# Temperature range of the $x/\sin x$ correction in field emission

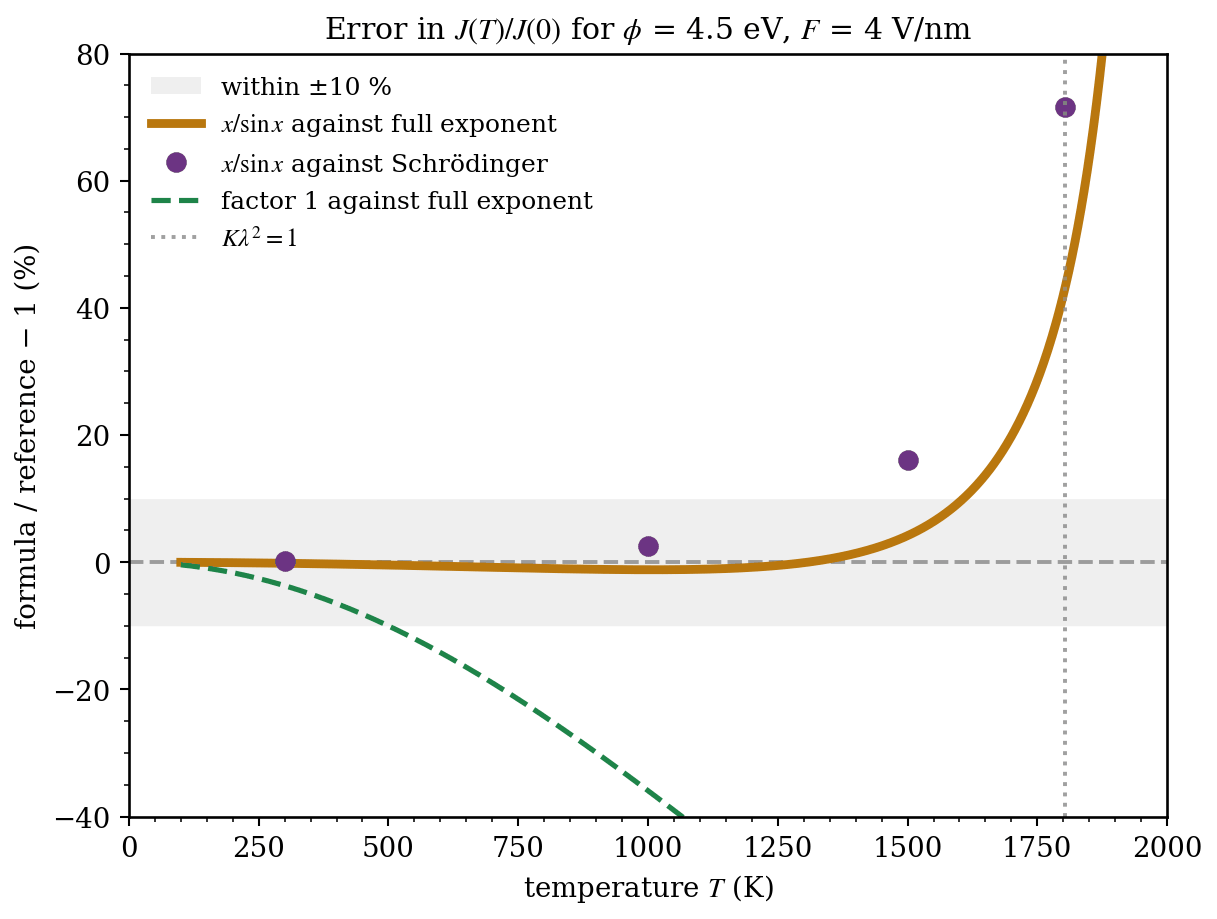

## Exercise

A planar free-electron emitter has a work function $\phi = 4.5$ eV and sits in a field $F = 4$ V/nm, both held fixed as it is heated. Its current density $J$ grows with temperature. A simple estimate is

$$
\frac{J(T)}{J(0)}=\frac{x}{\sin x},\qquad x=\frac{\pi kT}{d},\qquad d=0.1756\ \text{eV},
$$

where $d$ is the energy over which the tunnelling probability at the Fermi level changes by a factor $e$. The formula assumes that this exponential rise continues unchanged to all higher energies.

The figure tests it against two calculations, each divided by its own zero-temperature current. One is semiclassical and keeps the full tunnelling exponent; the other solves the Schrödinger equation for the barrier and is available at only four temperatures. The dashed green curve shows the error of making no temperature correction at all. The dotted line, where a measure of the barrier's departure from the simple exponential reaches one, is not needed here.

You can accept an error of 10% in $J(T)/J(0)$.

1. Up to what temperature can you leave out the correction?
2. Up to what temperature is $x/\sin x$ acceptable by the semiclassical test?
3. Estimate the limit by the Schrödinger test. Interpolate a quantity that varies more gently than the error itself.
4. At the temperature where the orange curve returns to zero, how large is the error against Schrödinger?
5. By what factor has the current grown at the limit found in part 3?

## Solution

**1.** The green curve leaves the shaded band through its lower edge at about 500 K. The semiclassical current has then grown by $1/0.90 = 1.11$.

**2.** The orange curve leaves through the upper edge at about 1600 K.

**3.** Let $E_\text{S}$ and $E_\text{sc}$ be the fractional errors against Schrödinger and the semiclassical calculation. In the quotient

$$
r=\frac{1+E_\text{S}}{1+E_\text{sc}}
$$

the formula cancels, and with it the steep growth near its infinity at $x=\pi$. What remains is the semiclassical current ratio divided by the Schrödinger one.

Reading the purple points and the orange curve at the same temperatures gives

$$
r(1000\ \text{K})\approx\frac{1.025}{0.99}=1.035,\qquad
r(1500\ \text{K})\approx\frac{1.16}{1.04}=1.115 .
$$

Linear interpolation gives $r(1350\ \text{K})\approx1.035+0.7\times0.080=1.091$. The orange curve is about 0.5% above zero there, so

$$
1+E_\text{S}\approx1.091\times1.005=1.096 .
$$

The error is just under 10%, which puts the limit near **1350 K**. The estimate is slightly cautious: the four purple points show $r$ rising faster at higher temperature, so a straight line between two of them should lie a little too high.

**4.** The zero is near 1300 K. There $r\approx1.035+0.6\times0.080=1.083$, and since $E_\text{sc}=0$, the formula is about 8% too large against Schrödinger.

The orange zero is a cancellation. The true exponent is curved, which lowers the cold current slightly more than the warm one, so the formula first underestimates the growth. At higher temperature more electrons leave from well above the Fermi level, where the real transmission rises less steeply than the formula assumes, and the formula overestimates. The two effects balance at the crossing. The wave calculation differs from the semiclassical one in how transmission varies with energy, so it has no reason to share that balance point.

**5.** At 1350 K, $kT=0.1163$ eV and $x=\pi\times0.1163/0.1756=2.081$. The formula gives

$$
\frac{2.081}{\sin 2.081}\approx2.4 .
$$

Dividing by 1.096 gives about 2.2 for the Schrödinger growth. The simple factor therefore still works when heating has more than doubled the current.

**Range for this work function and field, at 10% tolerance**

| Temperature | What to use |
|---|---|
| below about 500 K | the cold current |
| about 500 to 1350 K | $x/\sin x$ |
| about 1350 to 1600 K | $x/\sin x$ passes only the semiclassical test |
| above about 1600 K | the energy integral with the full barrier |